\section{Random charge sharing and deterministic coupling in the detective quantum efficiency}

\subsection{Question}

A model InGaAs array is bonded to a silicon readout circuit. Signal reaches neighbouring pixels in two ways: carriers diffuse before they are collected, and the contact pads are coupled capacitively. How does the detective quantum efficiency (DQE) at a fixed spatial frequency respond when one of the following is changed and the rest is held: the diffusion, the pad coupling, the exposure, the read noise, or the dark charge?

The pixels are square with pitch $p$ and are sensitive over their full area. The frame has $M$ pixels and periodic edges. Photons arrive as a Poisson process with mean density
\begin{equation}
\frac{Q}{p^2}\left[1+m\cos(2\pi f x)\right],\qquad m\ll 1,
\end{equation}
where $Q$ is the mean number per pixel and exposure. The frame holds whole periods of the pattern, and $u=fp$ lies between 0 and $1/2$. Each photon yields one collected carrier with probability $\eta$, so that the mean charge is $N=\eta Q$ carriers per pixel.

Before collection, each carrier moves independently to each of the four nearest pixels with probability $h$, whatever its point of entry within the pixel. It stays with probability $1-4h$. The pads then pass a fixed fraction $\kappa$ of each pixel's signal to each of the four neighbours and keep $1-4\kappa$. Read noise of standard deviation $s$, in carriers, is added last and is independent from pixel to pixel. Dark charge is zero at the start.

\subsection{The result to be used}

Averaging the pattern over a pixel multiplies its amplitude by
\begin{equation}
A(u)=\int_{-1/2}^{1/2}\cos(2\pi u x)\,dx=\frac{\sin \pi u}{\pi u}.
\end{equation}
The two neighbours along $x$ contribute $2h\cos(2\pi u)$ to the hopping response, and the two along $y$ contribute $2h$. The coupling has the same form, hence
\begin{equation}
T_h=1-2h\,[1-\cos(2\pi u)],\qquad T_\kappa=1-2\kappa\,[1-\cos(2\pi u)].
\end{equation}

The two processes treat noise differently. Let $\lambda_j$ be the mean charge of pixel $j$ before hopping, and let $P_{kj}$ be the probability that a carrier goes from $j$ to $k$. The counts $n_k$ after hopping have the generating function
\begin{equation}
\Big\langle\prod_k z_k^{n_k}\Big\rangle
=\exp\Big[\sum_{j,k}\lambda_jP_{kj}(z_k-1)\Big]
=\prod_k\exp\left[\mu_k(z_k-1)\right],\qquad \mu_k=\sum_jP_{kj}\lambda_j .
\end{equation}
It factorises, so the counts are again independent Poisson numbers. Hopping reduces the pattern by $T_h$ and leaves the noise power per pixel at $N$. Coupling is a linear operation on counts that already fluctuate, so it multiplies pattern and fluctuation alike by $T_\kappa$. To lowest order in $m$ the noise power at $u$ is
\begin{equation}
W=N T_\kappa^2+s^2 .
\end{equation}

The DQE is the squared signal-to-noise ratio of the cosine component in the frame, divided by that of the incident photons. The photons give $m^2QM/2$, and the frame gives $m^2N^2A^2T_h^2T_\kappa^2M/(2W)$. Therefore
\begin{equation}
\mathrm{DQE}=\frac{\eta A^2T_h^2T_\kappa^2}{T_\kappa^2+s^2/N}.
\label{eq:dqe}
\end{equation}
With a single process of response $T$ present, this becomes
\begin{equation}
\mathrm{DQE}_{\rm hop}=\frac{\eta A^2T^2}{1+s^2/N},\qquad
\mathrm{DQE}_{\rm coupling}=\frac{\eta A^2T^2}{T^2+s^2/N}.
\end{equation}
For $s\to0$ and $T\neq0$ the first tends to $\eta A^2T^2$ and the second to $\eta A^2$. The factor $\eta A^2$ is common to both. The further loss $T^2$ belongs to hopping, whereas dividing the Fourier component by $T$ undoes the coupling.

\subsection{Prediction by reasoning}

The size of most responses follows from one quantity, the share of read noise in the total noise power:
\begin{equation}
\beta=\frac{s^2/N}{T_\kappa^2+s^2/N}.
\end{equation}
Logarithmic derivatives of Eq.~(\ref{eq:dqe}) give
\begin{equation}
\frac{\partial\ln \mathrm{DQE}}{\partial\ln T_h}=2,\quad
\frac{\partial\ln \mathrm{DQE}}{\partial\ln T_\kappa}=2\beta,\quad
\frac{\partial\ln \mathrm{DQE}}{\partial\ln N}=\beta,\quad
\frac{\partial\ln \mathrm{DQE}}{\partial\ln s}=-2\beta .
\end{equation}

\begin{enumerate}
\item \emph{More diffusion.} The pattern weakens and the noise stays, so the DQE falls as $T_h^2$, whatever the exposure.
\item \emph{More pad coupling.} The pattern weakens, and so does the shot noise. The pattern loses ground against read noise alone. The DQE falls, with an exponent smaller than that of hopping by the factor $\beta$.
\item \emph{Less exposure.} Read noise gains weight and the DQE falls, initially as $N^{\beta}$.
\item \emph{Less read noise.} The DQE rises, initially as $s^{-2\beta}$.
\item \emph{Dark charge.} A uniform Poisson charge of mean $D$ per pixel, whose mean is subtracted from the frame, adds $DT_\kappa^2$ to $W$ and nothing to the pattern. The DQE falls by the factor
\begin{equation}
\frac{1}{1+(1-\beta)D/N}.
\end{equation}
\end{enumerate}

The power laws in items 2 to 4 hold $\beta$ at its starting value. In items 2 and 3, $\beta$ grows during the change, so the full fall exceeds the estimate. In item 4 it shrinks, so the full rise stays below the estimate.

\subsection{Calculation}

The starting point has $u=0.4$ and $N=1000$. The assumed model parameters are $\eta=0.8$, $h=0.05$, $\kappa=0.05$ and $s=15$. They give $A=0.757$, $T_h=T_\kappa=0.819$, $\beta=0.251$ and $\mathrm{DQE}=0.230$.

In the table, the estimate is the factor predicted above, and the calculated factor is the ratio of the new DQE to the starting one. For dark charge the new DQE is found with $W=(N+D)T_\kappa^2+s^2$.

\begin{center}
\begin{tabular}{lccc}
\hline
Single change & Estimate & Calculated factor & New DQE\\
\hline
$h$: 0.05 to 0.06 & 0.914 & 0.914 & 0.210\\
$\kappa$: 0.05 to 0.06 & 0.9776 & 0.9768 & 0.225\\
$N$: 1000 to 800 & 0.946 & 0.941 & 0.217\\
$s$: 15 to 12 & 1.12 & 1.10 & 0.253\\
$D$: 0 to 100 & 0.930 & 0.930 & 0.214\\
\hline
\end{tabular}
\end{center}

All five signs agree with the reasoning, and the calculated factors in rows 2 to 4 lie below their estimates, as predicted. The first two rows change the response by the same amount, since $h$ and $\kappa$ start equal and end equal. The DQE nevertheless falls by 8.64 percent for hopping and by 2.32 percent for coupling.

This contrast depends on the exposure. At $N=100$, with the other starting values unchanged, $\beta$ is 0.770. The same increase of $\kappa$ now lowers the DQE by 6.79 percent, while the same increase of $h$ still lowers it by 8.64 percent. For $N\to0$ at fixed $s>0$, $\beta$ tends to 1 and the two losses become equal. For $s\to0$ at fixed $N$, $\beta$ tends to 0 and the loss from coupling vanishes, while that from hopping remains.

The loss from coupling approaches the level line for hopping at low exposure and falls towards zero at high exposure. The curves show the percentage loss of DQE against $N$ when either $h$ or $\kappa$ alone is raised from 0.05 to 0.06, with $u=0.4$ and $s=15$ held fixed. The vertical lines mark the two exposures compared above.

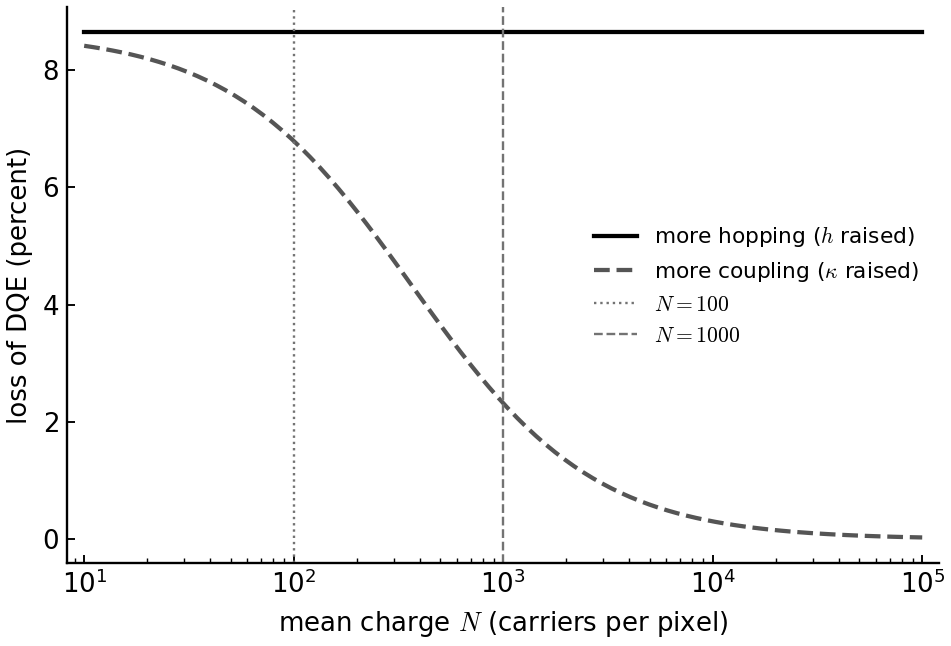

